# Which polaron is more localized?

An extra electron in an oxide can settle on one metal site, held there by the lattice distortion it causes: a polaron. Approximate density functionals often favour spreading the electron instead. A two-site model describes this error by a spurious curvature $K$, with $K=0$ for the correct functional.

Two model oxides, A and B, differ in lattice relaxation energy $E_r$ and hopping amplitude $t$. Panel (a) shows $\Delta$, the energy by which the polaron lies below the evenly shared state. Cover panel (b) before you start.

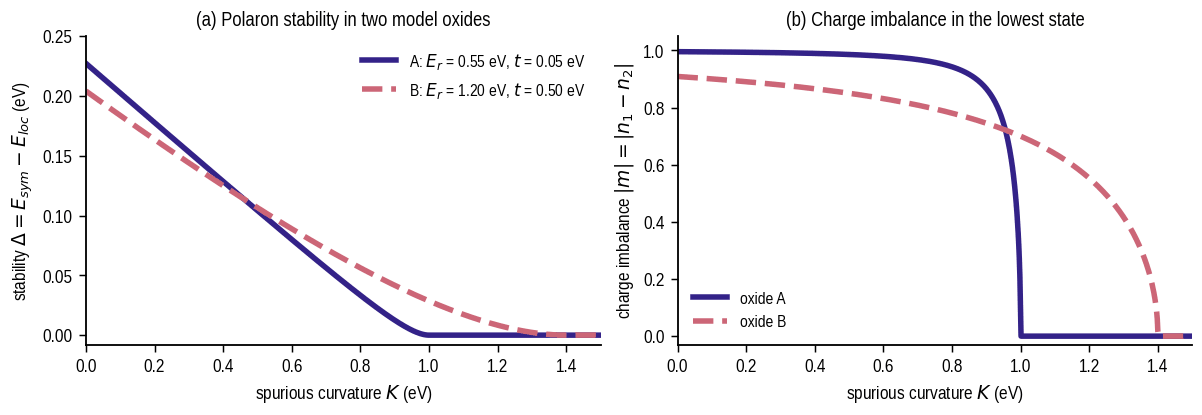

**Your task.** Use only the shapes of the curves in (a).

1. Where the two curves cross, the polarons are equally stable. Which oxide has its electron more concentrated on one site?
2. At what $K$ does that order reverse?

**Line of reasoning**

The error lowers the evenly shared state by $K/4$. A polaron with charge imbalance $m$ between the sites receives only $(1-m^2)K/4$. Charge and lattice are already at their energy minimum, so their small readjustments do not affect the slope:

$$\frac{d\Delta}{dK}=-\frac{m^2}{4}.$$

Steepness therefore measures localization. At the crossing the solid curve is the steeper one, so A is more localized. Between $K=0.2$ and $0.6$ eV, the dashed curve falls from about 0.165 to 0.09 eV. Its mean slope is $-0.19$, which gives $|m|\approx0.87$. The solid curve falls by nearly 0.10 eV over the same interval, close to the limiting slope of $-1/4$ for a fully localized electron.

The order reverses where the slopes are equal. To the right of the crossing, that is where the dashed curve stands highest above the solid one, shortly before the solid curve reaches zero. Now uncover (b): the intersection there marks the same $K$, and much more sharply than the broad maximum of the gap.

**Which oxide holds its polaron better?**

| Range of $K$ | More stable | More localized |
|---|---|---|
| below the crossing in (a) | A | A |
| between the crossings in (a) and (b) | B | A |
| from the crossing in (b) until B's polaron vanishes | B | B |

The parameters explain the exchange. At $K=0$ the stability is $(E_r-t)^2/(2E_r)$, which favours A. The polaron survives up to $K=2(E_r-t)$, which favours B: its relaxation energy exceeds its hopping by 0.70 eV, against 0.50 eV in A.

In the middle range, ranking the oxides by charge and ranking them by energy give opposite answers. A's electron still looks the better trapped, although less energy holds it there.

The smooth fall of $|m|$ to zero belongs to two sites and a parabolic error. With another form of the error, a weakly hopping system like A can lose its imbalance in a jump.